# Two parameters from one turning point

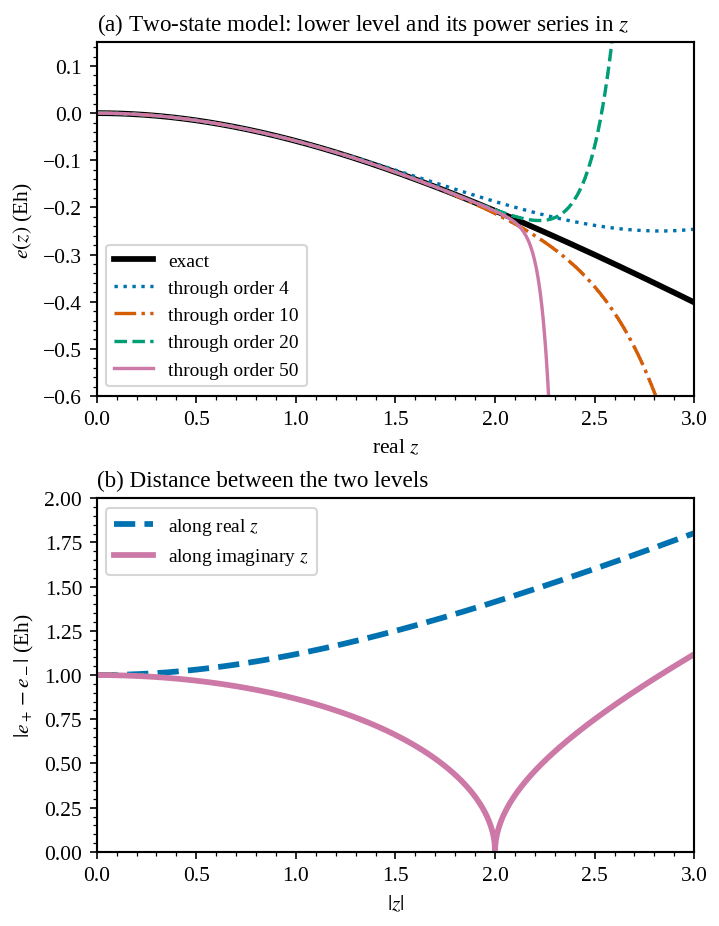

## Exercise

A model has two states. The reference state has energy 0 and the other has energy $\Delta > 0$. They are coupled by $wz$, where $w > 0$ is fixed and $z$ is a dimensionless dial:

$$\begin{pmatrix} 0 & wz \\ wz & \Delta \end{pmatrix}$$

The black curve in panel (a) is the exact lower eigenvalue $e(z)$. The other curves there are its power series about $z=0$, cut off at the orders given in the legend. Energies are in hartree (Eh). The values of $\Delta$ and $w$ have been withheld.

1. Using only the blue dotted curve in panel (a), determine $\Delta$ and $w$. Estimate how well your reading fixes $w$.
2. From part 1, predict where in the complex $z$ plane the two levels meet. Then test your $\Delta$ and this prediction on panel (b).
3. Does the feature you used in part 1 lie inside the series' radius of convergence? What does adding terms do there, and why is your result for $\Delta$ and $w$ valid or invalid?

## Solution

**1. The parameters.** The lower eigenvalue is

$$e=\frac{\Delta}{2}\left(1-\sqrt{1+u}\right),\qquad u=\frac{4w^2z^2}{\Delta^2}.$$

Since $\sqrt{1+u}=1+u/2-u^2/8+\dots$, the series through order 4 in $z$ is

$$e_4=-\frac{\Delta}{4}u+\frac{\Delta}{16}u^2 .$$

This is a parabola in $u$, with its minimum at $u=2$, where $e_4=-\Delta/4$. The dotted curve therefore offers two separate readings: the depth of its minimum gives $\Delta$ alone, and the position then gives $w$.

The minimum lies midway between the marks at $-0.2$ and $-0.3$, so

$$\Delta = 4\times 0.25 = 1.0\ \text{Eh}.$$

Its position is harder to read because the curve is flat there; $z_{\min}=2.8\pm0.1$ is reasonable. Setting $u=2$ gives

$$w=\frac{\Delta}{\sqrt2\,z_{\min}}=\frac{1.0}{1.414\times2.8}\approx0.25\ \text{Eh}.$$

The range of $z_{\min}$ from 2.7 to 2.9 moves $w$ between about 0.26 and 0.24 Eh.

**2. The meeting point.** The levels are separated by $\Delta\sqrt{1+u}$, which vanishes at $u=-1$. That requires imaginary $z$:

$$z_c=\pm\frac{i\Delta}{2w},\qquad |z_c|=\frac{z_{\min}}{\sqrt2}.$$

The reading range predicts $|z_c|$ between 1.9 and 2.1.

In panel (b), the common starting height of the two curves is the separation at $z=0$, which tests $\Delta$. Next, follow the pink curve down to the horizontal axis: the place where it touches tests the prediction, and it is sharper than the flat minimum used in part 1. Reading $|z_c|$ there and inserting it in $w=\Delta/(2|z_c|)$ gives a better value of the coupling.

The blue dashed curve shows no approach of the levels at all. Along real $z$ they only move apart, yet the meeting on the imaginary axis limits the series in every direction.

**3. Outside the circle.** The minimum is at $|u|=2$, whereas the series converges only for $|u|<1$ (and still, slowly, on the boundary). In terms of $z$, the minimum lies a factor $\sqrt2$ beyond the radius of convergence.

Panel (a) shows what this means. At the dotted minimum, the dotted curve is about 0.12 Eh above the black one. The three longer series have all left the panel by then: order 50 first, then order 20, and order 10 only just before the minimum. Even the nearer edge of the panel, at $-0.6$ Eh, is about 0.23 Eh from the black curve, so each of them misses by more than the dotted curve does. Here, more terms make the approximation worse.

The parameters are nevertheless valid. Part 1 never assumed that $e_4$ approximates $e$ at the minimum. It used the fact that the dotted curve is a polynomial whose two coefficients, $-w^2/\Delta$ and $w^4/\Delta^3$, are exact. A polynomial carries its coefficients wherever it is read, including where it is a poor approximation to the energy. In this model, those two coefficients suffice to fix both parameters, and with them the point at which the whole series breaks down.